Isotropic drift charge from anisotropic path tensors

Result

A vacancy in an fcc crystal exchanges places with one of 12 neighbouring atoms, each jump running straight along a <110> direction. The force on the jumping atom is described by a charge tensor that differs along and across the path. If the jumps are equivalent by cubic symmetry and the tensor is axial about each path, the linear drift is isotropic, with the drift charge

Z* = path average of Z∥,

where Z∥ is the tensor component along the jump. The component across the path, Z⊥, drops out.

The system below is a model fcc metal line with the <110> vacancy jumps of Cu. Its charges, lengths and diffusivity are assumed, so the numbers belong to the model.

1. Conventions and premises

- n is the unit vector of an atom's jump, d the jump length, and s the distance travelled from 0 to d. The vacancy moves by −d n.
- e is the positive elementary charge. A negative Z* means atom drift against the electric field E.
- The force on the jumping atom is F = e Z(s) E, with
  Z(s) = Z∥(s) nnᵀ + Z⊥(s) (1 − nnᵀ).
- Z∥(s) is symmetric about the midpoint s = d/2, where the saddle lies.
- The field changes a jump rate through the work done on the way to the saddle. The rate prefactor does not depend on the field, and forces on other atoms are left out of the model.
- The crystal is pure and uniform, and the rates are classical. Γ₀ is the zero-field rate of one specified jump.

Along the path n·F = e Z∥(s) n·E, because the part with Z⊥ is perpendicular to n. The work up to the saddle is therefore

W = e (n·E) ∫₀^{d/2} Z∥ ds = e Z* (d/2) n·E,

Z* = (1/d) ∫₀^d Z∥ ds.

The midpoint symmetry makes the average over half the path equal to that over the whole path. The jump rate is Γ₀ exp(W/kT).

The field also displaces the saddle and the starting minimum. For a force f along the path and curvatures of magnitude κ, these displacements change the barrier by terms of the form f²/(2κ). Such terms are even under n → −n and cancel from the drift at linear order. From here on the saddle and minimum are held fixed, which is the limit of large κ.

2. The linear result

Let u be the sum of atom displacements per unit time for one vacancy. It is the negative of the vacancy's drift velocity. To first order in E,

u = Γ₀ d Σ n (W/kT) = [Γ₀ d² e Z*/(2kT)] (Σ nnᵀ) E.

For the 12 unit vectors along <110>, Σ nnᵀ = 4·1. The vacancy diffusivity is D = ½ Γ₀ d² · 4 = 2Γ₀d². Hence

u = D e Z* E/(kT).

The order of operations matters. Averaging the whole tensor over the 12 directions first also gives an isotropic tensor, but its value is (Z∥ + 2Z⊥)/3. The jump selects the force component along n before the sum is taken, and this removes Z⊥.

3. Dimensional analysis

To study the path average, take the model profile

Z∥(s) = Z₀ + ΔZ / [1 + (s − d/2)²/ℓ²].

Z₀ is a base charge, ΔZ the height of a peak at the saddle, and ℓ its half width at half height.

The dimensional quantities are u, D, d, ℓ, kT and eE. They contain three independent units: length, time and energy. Three groups follow:

ud/D,  eEd/(kT),  λ = ℓ/d.

The charges Z₀, ΔZ and Z⊥ and the field direction are pure numbers. The path integral combines most of these into one drive strength,

X = e |Z*| E d/(2kT),

where E is now the field magnitude. Let c be the unit vector along Z*E. Then

u = (D/2d) S(X, c),  S = Σ n exp(X n·c).

The linear regime is S = 4X c. Three questions remain: how λ and ΔZ/Z₀ set Z*, how X limits linearity, and what happens when the jumps cease to be equivalent.

4. Peak width: λ = ℓ/d

Integration over the profile gives

Z* = Z₀ + g ΔZ,  g(λ) = 2λ arctan(1/(2λ)).

Narrow peak, λ → 0: since arctan(1/(2λ)) = π/2 − arctan(2λ),

g = πλ − 4λ² + …

The leading term is the area under the full peak. The correction removes the tails cut off at the ends of the jump.

Broad peak, λ → ∞: expanding the arctangent for small argument gives

g = 1 − 1/(12λ²) + …

The charge is then nearly constant along the path, and the path average tends to the saddle value Z₀ + ΔZ.

The full g(λ) rises along πλ for a narrow peak, then bends over and levels off at 1 for a broad one. It is plotted with these two leading forms on logarithmic axes, and it depends on no parameter other than λ. Both forms lie above the full result, and the lower of the two is furthest from it, in relative terms, where they cross.

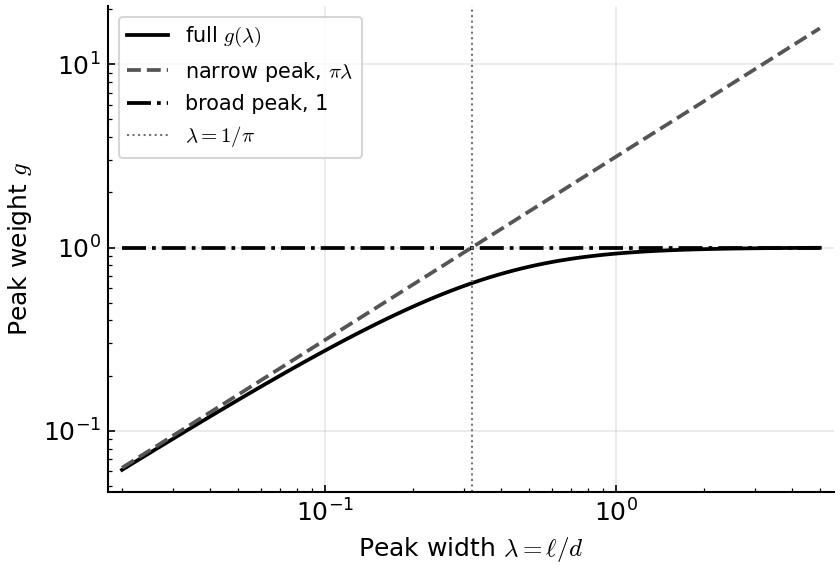

The leading forms πλ and 1 meet at λ = 1/π = 0.318. There g = 0.639.

Numbers: assume d = 0.25 nm, ℓ = 0.05 nm, Z₀ = −2 and ΔZ = −8. Then λ = 0.200, on the narrow side of the crossover. The full expression gives g = 0.4761, and the two-term narrow form gives 0.4683. The drift charge is Z* = −5.81, whereas the saddle value is −10. Using the saddle value would overstate the drift by a factor of 1.72.

With an assumed constant Z⊥ = −1, one third of the trace of the path-averaged tensor is −2.60. This differs from Z* because it counts force components that do no work along the jump.

5. Peak height: r = ΔZ/Z₀

Small |r|: Z* = Z₀ (1 + g r). The base charge leads and the peak supplies the correction.

Large |r|: Z* = g ΔZ [1 + 1/(g r)]. The peak leads and the base charge supplies the correction.

The two contributions have equal magnitude at |r| = 1/g. If they have opposite signs, r = −1/g gives Z* = 0: the linear drift vanishes although the force is nonzero along parts of the path.

For the model line r = 4 and 1/g = 2.10, so the peak contributes more than the base.

6. Drive strength: X

Resolve c along the cube axes and set aᵢ = X cᵢ/√2. Summing the 12 exponentials gives

Sᵢ = 2√2 sinh aᵢ (cosh aⱼ + cosh aₖ),

where i, j and k are the three different axes.

Weak drive: expansion to third order gives

Sᵢ = 4X cᵢ + (X³/6)(3cᵢ − cᵢ³) + …

The linear term has no preferred axis, but the cubic term does. With Q = c₁²c₂² + c₂²c₃² + c₃²c₁², the component along the drive is

c·S = 4X [1 + (1 + Q) X²/12 + …].

Q is 0 for [100], 1/4 for [110] and 1/3 for [111]. The isotropy of Z* is thus a property of linear response.

The cubic term can also turn the drift away from the drive. For a drive along [210], the leading angle is X²/100 radians, towards [110]. For drives along [100], [110] and [111], symmetry keeps the drift parallel to the drive.

Strong drive: the jump with the largest n·c dominates. For c₁ > c₂ > c₃ > 0 this is the [110] jump, so the drift direction tends to [110]. The next jump is [101], whose rate is smaller by the factor exp[−X(c₂ − c₃)/√2]. This factor sets the leading correction.

For the three symmetric directions, the full sums and their strong-drive forms are:

[100]: c·S = 4√2 sinh(X/√2)
       → 2√2 exp(X/√2) [1 − exp(−√2 X)]

[110]: c·S = 2 sinh X + 4 sinh(X/2)
       → exp(X) [1 + 2 exp(−X/2) + …]

[111]: c·S = 2√6 sinh(√(2/3) X)
       → √6 exp(√(2/3) X) [1 − exp(−2√(2/3) X)]

Define the crossover X₁ as the point where the cubic term along the drive equals the linear term:

X₁ = √[12/(1 + Q)],  E₁ = 2kT X₁/(e |Z*| d).

At the given temperature of 600 K, the model has these crossovers:

Drive | X₁ | E₁ in V/m | full speed / linear speed at X₁
[100] | 3.46 | 2.47 × 10⁸ | 2.35
[110] | 3.10 | 2.21 × 10⁸ | 2.51
[111] | 3 | 2.14 × 10⁸ | 2.35

The last column includes every order in X, so it differs from the value 2 obtained from the first two terms.

For a given field of 500 V/m, X = 7.02 × 10⁻⁶. With the drive along [110], the leading fractional correction to the linear speed is 5X²/48 = 5.14 × 10⁻¹². The line is therefore in the linear regime of this model.

With an assumed vacancy diffusivity of 10⁻¹² m²/s, the linear speed is u = 56.2 nm/s for one vacancy. Multiplying u by the number density of vacancies gives the atom flux.

7. Temperature and jump length

At fixed E, Z* and d, X varies as 1/T. High temperature is the weak-drive regime, where u ∝ D(T)/T. Low temperature is the strong-drive regime. For a drive along [110], the crossover is

T₁ = e |Z*| E d/(2k X₁).

The model line has T₁ = 0.00136 K. This is a crossing of the assumed classical rate law.

The jump length enters X through the product Z* d, in which Z* itself depends on d through λ. At fixed ℓ,

Z* d = Z₀ d + 2ℓ ΔZ arctan(d/(2ℓ)).

For d ≪ ℓ this becomes (Z₀ + ΔZ)d − ΔZ d³/(12ℓ²). For d ≫ ℓ it becomes Z₀d + πℓΔZ − 4ℓ²ΔZ/d. A longer jump gains work from the base charge in proportion to d, while the work from the peak saturates. The peak's leading forms cross at d = πℓ = 0.157 nm.

8. Loss of equivalence

Let a small tetragonal distortion split the jumps into 4 in the xy plane and 8 out of it. Keep the jump vectors and axial tensors, but allow the path averages to be Z_p in plane and Z_o out of plane. Let γ be the ratio of the in-plane to the out-of-plane jump rate. Defining the charge tensor by u = D Z* eE/(kT), now with a diffusivity tensor D, gives

Z*_x = Z*_y = (γZ_p + Z_o)/(γ + 1),  Z*_z = Z_o.

If Z_p = Z_o, the charge stays isotropic even when unequal rates make D anisotropic. A difference in path averages is needed to split Z*.

For small γ, Z*_x = Z_o + γ(Z_p − Z_o) + …; for large γ, Z*_x = Z_p − (Z_p − Z_o)/γ + …. The two classes have equal weight at γ = 1.

For equal prefactors and an in-plane barrier higher by Δ > 0, γ = exp(−Δ/kT), and

Z*_x − Z*_z = (Z_p − Z_o)/[1 + exp(Δ/kT)].

At high temperature the weight of the charge difference is 1/2 − Δ/(4kT). At low temperature it is exp(−Δ/kT), with the leading relative correction −exp(−Δ/kT). The two-term high-temperature form reaches zero at T = Δ/(2k), which serves as the crossover.

Assume Δ = 20 meV and Z_p − Z_o = −0.5. The crossover is at 116 K. At 600 K the weight is 0.4045, compared with 0.4033 from the two-term form, and the splitting Z*_x − Z*_z is −0.202.

Restoring cubic equivalence sets γ = 1 and Z_p = Z_o. The tensor then reduces to the single drift charge Z*, the path average of Z∥.